# The Grahame equation and the capacitance of the diffuse layer

A charged wall in an electrolyte is faced by a cloud of ions, the diffuse layer. The Grahame equation relates the charge per area of the wall, $\sigma$, to the potential at the wall, $\psi_0$. Its derivative $d\sigma/d\psi_0$ is the differential capacitance of the layer. At each prompt marked **Predict**, write down your answer before reading on.

## Premises and conventions

We use SI units. The elementary charge is $e>0$, Boltzmann's constant is $k$, and a prime means $d/dx$.

1. **Wall.** The plane $x=0$ is an infinite, impenetrable wall with a uniform charge per area $\sigma$. The solution fills $x>0$, and no quantity varies parallel to the wall. The electric field inside the wall, at $x<0$, is zero.
2. **Solvent.** The solvent is a linear dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, independent of position, field and ion concentration.
3. **Ions.** The salts are fully dissociated. Ions of species $i$ are point charges $z_ie$, with signed valence $z_i$ and local number density $\rho_i(x)$. They can reach $x=0$ and do not bind to the wall.
4. **Mean field.** Each species behaves as an ideal solute in the mean electrostatic potential $\psi(x)$, which is produced by the wall and the mean ion densities. The ions have no other interaction.
5. **Reservoir.** The layer is in equilibrium at temperature $T$ with a bulk solution that contains cations and anions at number densities $n_i$. As $x\to\infty$, $\rho_i\to n_i$, $\psi\to0$ and $\psi'\to0$. The bulk is neutral:

$$\sum_i z_in_i=0. \tag{1}$$

We define the reduced potential $y=e\psi/kT$ and write $\psi_0$ and $y_0$ for the values at the wall. The density $\rho_i(0)$ is called the contact density of species $i$.

## Step 1. Distribute the ions

> **Predict.** At some point a monovalent cation is enriched over its bulk density by a factor $u$. By what factors do the densities of a divalent cation and a monovalent anion change there?

By premise 4, the electrochemical potential of species $i$ is that of an ideal solute plus the electrostatic energy of one ion:

$$\mu_i=\mu_i^\circ+kT\ln\frac{\rho_i(x)}{\rho^\circ}+z_ie\psi(x).$$

Here $\rho^\circ$ is a reference density and $\mu_i^\circ$ is independent of $x$. In equilibrium $\mu_i$ is uniform, so it equals its bulk value $\mu_i^\circ+kT\ln(n_i/\rho^\circ)$. Subtracting the two expressions gives $kT\ln(\rho_i/n_i)+z_ie\psi=0$, which is the Boltzmann distribution

$$\rho_i(x)=n_i\exp(-z_iy). \tag{2}$$

With $u=\exp(-y)$, the divalent cation changes by the factor $u^2$ and the monovalent anion by $1/u$.

## Step 2. Make the potential self-consistent

The ions carry the charge density $\rho_e=e\sum_iz_i\rho_i$. For a uniform permittivity, Poisson's equation reads $\varepsilon\psi''=-\rho_e$. Inserting (2) gives the Poisson–Boltzmann equation

$$\varepsilon\psi''=-\rho_e=-e\sum_iz_in_i\exp(-z_iy). \tag{3}$$

> **Predict.** The wall charge does not appear in (3). Where does it enter, and how much charge does the whole diffuse layer hold?

It enters through the boundary condition. Apply Gauss's law to a thin box with one face just inside the wall and the other just inside the solution. The displacement field is zero on the first face, by premise 1, and $-\varepsilon\psi'(0)$ on the second. As the thickness of the box goes to zero, the enclosed charge per area tends to $\sigma$. Hence

$$\sigma=-\varepsilon\psi'(0). \tag{4}$$

Now integrate (3) over the solution and use $\psi'(\infty)=0$:

$$\int_0^\infty\rho_e\,dx=-\varepsilon\left[\psi'(\infty)-\psi'(0)\right]=\varepsilon\psi'(0)=-\sigma. \tag{5}$$

The diffuse layer holds a countercharge equal and opposite to the charge of the wall.

## Step 3. Integrate once

By (4), a relation between the slope $\psi'$ and the value $\psi$ is enough to connect $\sigma$ with $\psi_0$.

> **Predict.** The right side of (3) depends on $x$ through $\psi$ and in no other way. Which factor turns both sides into total derivatives?

The factor is $\psi'$. To use it, define the total excess number density of ions,

$$G(y)=\sum_in_i\left[\exp(-z_iy)-1\right]. \tag{6}$$

Its derivative is proportional to the charge density:

$$\frac{dG}{dy}=-\sum_iz_in_i\exp(-z_iy)=-\frac{\rho_e}{e}. \tag{7}$$

Multiply (3) by $\psi'=(kT/e)\,y'$. The left side becomes

$$\varepsilon\psi''\psi'=\frac{d}{dx}\left(\frac{\varepsilon}{2}\psi'^2\right),$$

and by (7) and the chain rule the right side becomes

$$-\rho_e\psi'=e\,\frac{dG}{dy}\,\frac{kT}{e}\,y'=kT\,\frac{dG}{dx}.$$

Therefore $\tfrac12\varepsilon\psi'^2-kT\,G$ is independent of $x$. Far from the wall $\psi'\to0$ and $G\to G(0)=0$, so the constant is zero:

$$\frac{\varepsilon}{2}\psi'^2=kT\,G(y). \tag{8}$$

## Step 4. Settle the signs

> **Predict.** The left side of (8) cannot be negative, yet the repelled ions contribute negative terms to $G$. Which premise keeps the sum from becoming negative?

Bulk neutrality does. By (1) and (7), $dG/dy=0$ at $y=0$. The second derivative is

$$\frac{d^2G}{dy^2}=\sum_iz_i^2n_i\exp(-z_iy)>0.$$

Thus $G$ is strictly convex, with its minimum $G=0$ at $y=0$. It follows that $G>0$ for every $y\neq0$, and that $dG/dy$ has the sign of $y$.

By (8), the zeros of $\psi'$ then coincide with those of $\psi$. If both vanished at a finite $x$, the uniqueness theorem for the differential equation (3), whose right side is smooth in $\psi$, would force $\psi=0$ everywhere. For $\psi_0\neq0$, therefore, neither $\psi$ nor $\psi'$ changes sign. Since $\psi$ tends to zero, it does so monotonically, and $\psi'$ has the sign opposite to $\psi$. Equation (4) now shows that $\sigma$ has the sign of $\psi_0$.

## Step 5. Evaluate at the wall

Set $x=0$ in (8) and substitute $\psi'(0)=-\sigma/\varepsilon$ from (4). This gives $\sigma^2/2\varepsilon=kT\,G(y_0)$, which is the **Grahame equation**:

$$\boxed{\;\sigma^2=2\varepsilon_r\varepsilon_0kT\sum_in_i\left[\exp\left(-\frac{z_ie\psi_0}{kT}\right)-1\right]\;} \tag{9}$$

By Step 4, the root to take is $\sigma=\operatorname{sgn}(\psi_0)\sqrt{2\varepsilon kT\,G(y_0)}$.

> **Predict.** Hold $\sigma$ fixed and change the salts in the reservoir. What happens to the total excess of ions at contact?

It stays the same. By (2), each product $n_i\exp(-z_iy_0)$ in (9) is a contact density, so (9) can be rearranged to

$$\sum_i\rho_i(0)-\sum_in_i=\frac{\sigma^2}{2\varepsilon kT}. \tag{10}$$

The right side contains neither the valences nor the bulk densities. The composition decides how the excess is shared among the species, while $\sigma$, $\varepsilon$ and $T$ fix its total.

## Step 6. Differentiate to find the capacitance

The differential capacitance per area is defined at fixed temperature and bulk composition:

$$C_d=\left(\frac{\partial\sigma}{\partial\psi_0}\right)_{T,\,n_i}.$$

> **Predict.** Differentiate $\sigma^2=2\varepsilon kT\,G(y_0)$ with respect to $\psi_0$. Which local property of the solution appears? Can $C_d$ be negative?

With $dy_0/d\psi_0=e/kT$ and (7),

$$2\sigma C_d=2\varepsilon e\left.\frac{dG}{dy}\right|_{y_0}=-2\varepsilon\rho_e(0).$$

For $\psi_0\neq0$ we may divide by $2\sigma$:

$$\boxed{\;C_d=-\frac{\varepsilon\rho_e(0)}{\sigma}=-\frac{\varepsilon e}{\sigma}\sum_iz_in_i\exp(-z_iy_0)\;} \tag{11}$$

At a given wall charge, the capacitance is set by the charge density at contact. Both $dG/dy$ at $y_0$ and $\sigma$ have the sign of $y_0$, so $C_d>0$ and $\sigma$ increases strictly with $\psi_0$.

Moreover, $G$ grows without bound in both directions: through the cation terms as $y\to-\infty$, and through the anion terms as $y\to+\infty$. Each value of $\sigma$ therefore corresponds to one, and no more than one, value of $\psi_0$.

## Step 7. Expand about the uncharged wall

> **Predict.** At $\psi_0=0$, equation (11) takes the form $0/0$. A capacitance per area is a permittivity divided by a length. Which length appears in the limit?

Define the sums $S_m=\sum_iz_i^mn_i$ and expand the exponentials in (6). The linear term vanishes because $S_1=0$ by (1), leaving

$$G=\frac{S_2}{2}y^2-\frac{S_3}{6}y^3+O(y^4)=\frac{S_2}{2}y^2\left[1-\frac{S_3}{3S_2}y+O(y^2)\right].$$

Introduce the inverse Debye length $\kappa$ by

$$\kappa^2=\frac{e^2S_2}{\varepsilon kT}=\frac{e^2}{\varepsilon kT}\sum_iz_i^2n_i. \tag{12}$$

Take the signed root of (9), using $\sqrt{1-s}=1-s/2+O(s^2)$ and $\sqrt{\varepsilon kTS_2}\,y_0=\varepsilon\kappa\psi_0$:

$$\sigma=\varepsilon\kappa\psi_0\left[1-\frac{S_3}{6S_2}y_0+O(y_0^2)\right].$$

The second term is quadratic in $\psi_0$, so differentiation doubles its coefficient:

$$C_d=\varepsilon\kappa\left[1-\frac{S_3}{3S_2}y_0+O(y_0^2)\right]. \tag{13}$$

At zero charge $C_d=\varepsilon\kappa$, and the length sought is the Debye length $\kappa^{-1}$. If $S_3\neq0$, the capacitance has a nonzero slope at $\psi_0=0$, so its minimum does not lie there.

## Step 8. Specialise to a symmetric salt

Take one $z{:}z$ salt, with valences $+z$ and $-z$ and with each species at bulk density $n$.

> **Predict.** The sum in (9) now contains $\exp(-zy_0)+\exp(zy_0)-2$. Can you write it as a square?

It equals $[\exp(zy_0/2)-\exp(-zy_0/2)]^2=4\sinh^2(zy_0/2)$. Hence $\sigma^2=8\varepsilon kTn\sinh^2(zy_0/2)$. The hyperbolic sine has the sign of its argument, as Step 4 requires of $\sigma$, so

$$\boxed{\;\sigma=\sqrt{8\varepsilon_r\varepsilon_0kTn}\;\sinh\frac{ze\psi_0}{2kT}\;} \tag{14}$$

Here (12) gives $\kappa^2=2z^2e^2n/\varepsilon kT$, so the prefactor can be written as $\sqrt{8\varepsilon kTn}=2\varepsilon\kappa kT/ze$. Differentiating the hyperbolic sine brings out the factor $ze/2kT$, which leaves

$$\boxed{\;C_d=\varepsilon_r\varepsilon_0\kappa\,\cosh\frac{ze\psi_0}{2kT}\;} \tag{15}$$

This capacitance is even in $\psi_0$. Its minimum, $\varepsilon\kappa$, lies at $\psi_0=0$ and grows as $\sqrt n$.

> **Predict.** Does the capacitance of a highly charged wall, compared at fixed $\sigma$, also grow as $\sqrt n$?

Use $\cosh^2=1+\sinh^2$ to eliminate $\psi_0$ between (14) and (15):

$$C_d=\sqrt{(\varepsilon\kappa)^2+\left(\frac{ze\sigma}{2kT}\right)^2}. \tag{16}$$

For $|\sigma|\gg2\varepsilon\kappa kT/ze$ the second term dominates. Then $C_d$ approaches $ze|\sigma|/2kT$, which is independent of the salt concentration.

## Step 9. Mix a 1:1 salt with a 2:1 salt

Let the reservoir contain NaCl at number density $a$ and CaCl₂ at number density $b$. The bulk densities of Na⁺, Ca²⁺ and Cl⁻ are $a$, $b$ and $a+2b$, which satisfy (1).

> **Predict.** At fixed $\sigma$ and $a$, does adding CaCl₂ raise or lower $|\psi_0|$? To decide, try to factorise $G$, using its double zero at $y=0$.

With $u=\exp(-y)$, equation (6) becomes

$$G=a(u-1)+b(u^2-1)+(a+2b)\left(\frac1u-1\right).$$

Collect the terms in $a$ and in $b$:

$$G=a\,\frac{u^2-2u+1}{u}+b\,\frac{u^3-3u+2}{u}.$$

The numerators are $(u-1)^2$ and $(u-1)^2(u+2)$. Since $(u-1)^2/u=4\sinh^2(y/2)$,

$$G=4N(y)\sinh^2\frac y2,\qquad N(y)=a+b\left[2+\exp(-y)\right].$$

The Grahame equation for the mixture is therefore

$$\sigma=\sqrt{8\varepsilon kT\,N(y_0)}\;\sinh\frac{y_0}{2}. \tag{17}$$

For $b>0$ we have $N>a$, so the mixture holds a larger $|\sigma|$ than NaCl alone at every nonzero potential. Because $|\sigma|$ increases with $|\psi_0|$, a given charge is reached at a smaller $|\psi_0|$.

To find the capacitance, apply $(e/kT)\,d/dy_0$ to (17). The product rule, with $dN/dy=-b\exp(-y)$, gives

$$C_d=\sqrt{\frac{2\varepsilon e^2N(y_0)}{kT}}\left[\cosh\frac{y_0}{2}-\frac{b\exp(-y_0)}{N(y_0)}\sinh\frac{y_0}{2}\right]. \tag{18}$$

For $b=0$, equations (17) and (18) reduce to (14) and (15) with $z=1$. At $y_0=0$ we have $N=a+3b=S_2/2$, so (18) returns $\varepsilon\kappa$. The mixture has $S_3=6b>0$, and by (13) its capacitance rises as the wall is taken from zero to negative potentials.

**Range of validity.** Equations (9) to (11) hold under premises 1 to 5 for any neutral mixture and any size of the potential, with (13) supplying the value of $C_d$ at $\psi_0=0$. Equations (14) to (16) require in addition a single symmetric salt, and (17) and (18) require the mixture of this step.

## Numerical illustration: a model silica wall in NaCl and CaCl₂

The solution contains 100 mM NaCl and 1 mM CaCl₂ at 298 K. Here 1 mM is 1 mol/m³, and a molar concentration $c$ corresponds to the number density $N_Ac$, with $N_A$ the Avogadro constant. We represent water by a solvent of assumed relative permittivity 78. We represent silica by a wall of assumed charge density −0.1 C/m², taken to be the same with and without calcium. All results below belong to this model.

### The reference: NaCl alone

For a 1:1 salt, (14) can be written as

$$\sigma=A\sqrt{\frac{c}{c^\circ}}\;\sinh\frac{\psi_0}{V^*},$$

where $c^\circ$ is 1 mol/L. The constants are $A=\sqrt{8\varepsilon kTN_Ac^\circ}$ = 0.117 C/m² and $V^*=2kT/e$ = 51.4 mV.

Inverting this relation for the NaCl alone gives $\psi_0$ = −88.3 mV. The Debye length from (12) is 0.959 nm, and (15) gives $C_d$ = 2.08 F/m².

### The potential in the mixture

Adding the CaCl₂ shortens the Debye length to 0.945 nm. The zero-charge capacitance $\varepsilon\kappa$ rises by 1.5 %, to 0.731 F/m².

> **Predict.** Calcium makes up 0.99 % of the bulk cations. Estimate its share of the cations at contact. Will the capacitance of the charged wall change by as little as $\varepsilon\kappa$ does?

Square (17) and divide by $2\varepsilon kTa$:

$$4\sinh^2\frac{y_0}{2}\left\{1+\frac ba\left[2+\exp(-y_0)\right]\right\}=\frac{\sigma^2}{2\varepsilon kTa}.$$

The right side equals 29.2. The wall is negative, so Step 4 selects the negative root, which is unique by Step 6. Solving numerically gives $y_0$ = −3.218, or $\psi_0$ = −82.6 mV. The magnitude of the potential has dropped by 5.7 mV, in the direction found in Step 9.

### The ions in the layer

Equation (2) gives the contact densities, listed here as molar concentrations.

| Ion | Bulk (mM) | Factor $\exp(-z_iy_0)$ | Contact (mM) |
|---|---|---|---|
| Na⁺ | 100 | 25.0 | 2497 |
| Ca²⁺ | 1 | 624 | 624 |
| Cl⁻ | 102 | 0.0400 | 4.08 |

Calcium supplies 20.0 % of the cations at contact. The contact column exceeds the bulk column by 2922 mM in total, which equals $\sigma^2/(2\varepsilon kTN_A)$, as (10) requires.

We can also divide the countercharge among the species. For a negative wall $y$ rises from $y_0$ to zero, and (8) gives $dx=\sqrt{\varepsilon kT/(2e^2G)}\;dy$. The excess charge per area carried by species $i$ is then

$$Q_i=z_ie\int_0^\infty(\rho_i-n_i)\,dx=z_in_i\sqrt{\frac{\varepsilon kT}{2}}\int_{y_0}^0\frac{\exp(-z_iy)-1}{\sqrt{G(y)}}\,dy.$$

By (1) and (5), the $Q_i$ add up to $-\sigma$. Numerical integration assigns 69.9 % of this total to the excess of Na⁺, 15.5 % to the excess of Ca²⁺ and 14.6 % to the deficit of Cl⁻.

### The capacitance in the mixture

Equation (18) gives $C_d$ = 2.49 F/m², which is 20.1 % above the value for NaCl alone. This relative increase is more than ten times that of $\varepsilon\kappa$.

Equations (10) and (11) account for it. By (10), the total excess of ions at contact is the same in both solutions, because $\sigma$ is the same. In the mixture, however, part of that excess is doubly charged. The contact charge density, expressed as $\rho_e(0)/(eN_A)$, rises from 3116 mM to 3740 mM. By (11), the capacitance rises by the same factor of 1.20, from 2.08 F/m² to 2.49 F/m².

Step 9 gives the capacitance of the mixture through (17) and (18), plotted here against the charge of a negative wall for 100 mM NaCl at 298 K, with and without 1 mM CaCl₂. Near zero charge the two curves almost coincide, since each tends to its own $\varepsilon\kappa$. As the wall becomes more negative, the curve for NaCl alone approaches the limit $e|\sigma|/2kT$ of (16), while calcium accumulates at contact and lifts the curve for the mixture above it, by 20.1 % over NaCl alone at the charge of the model silica wall.

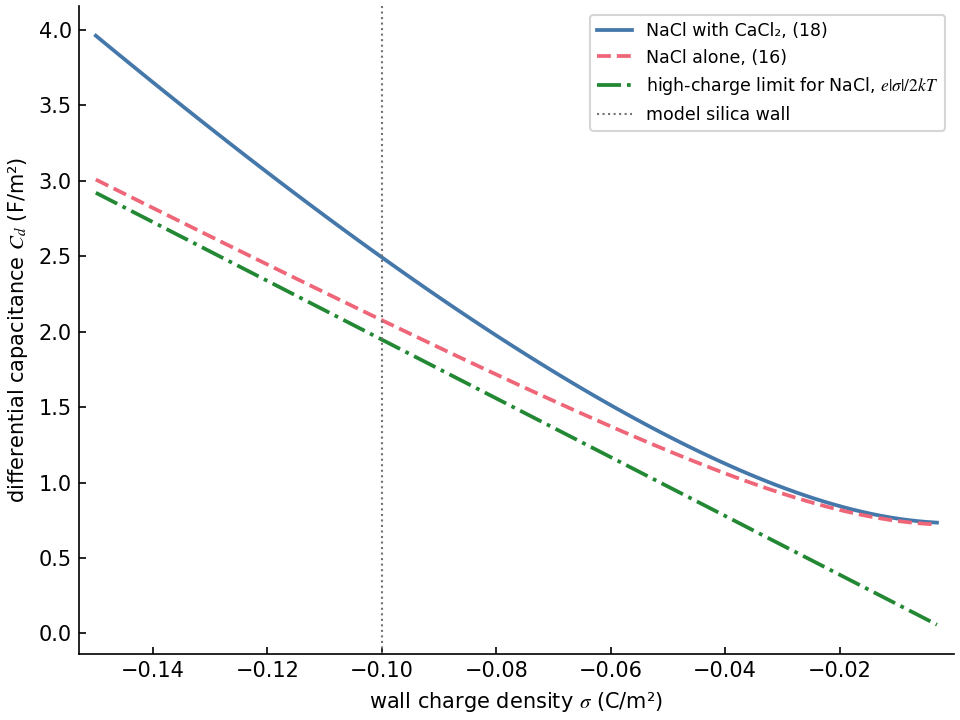

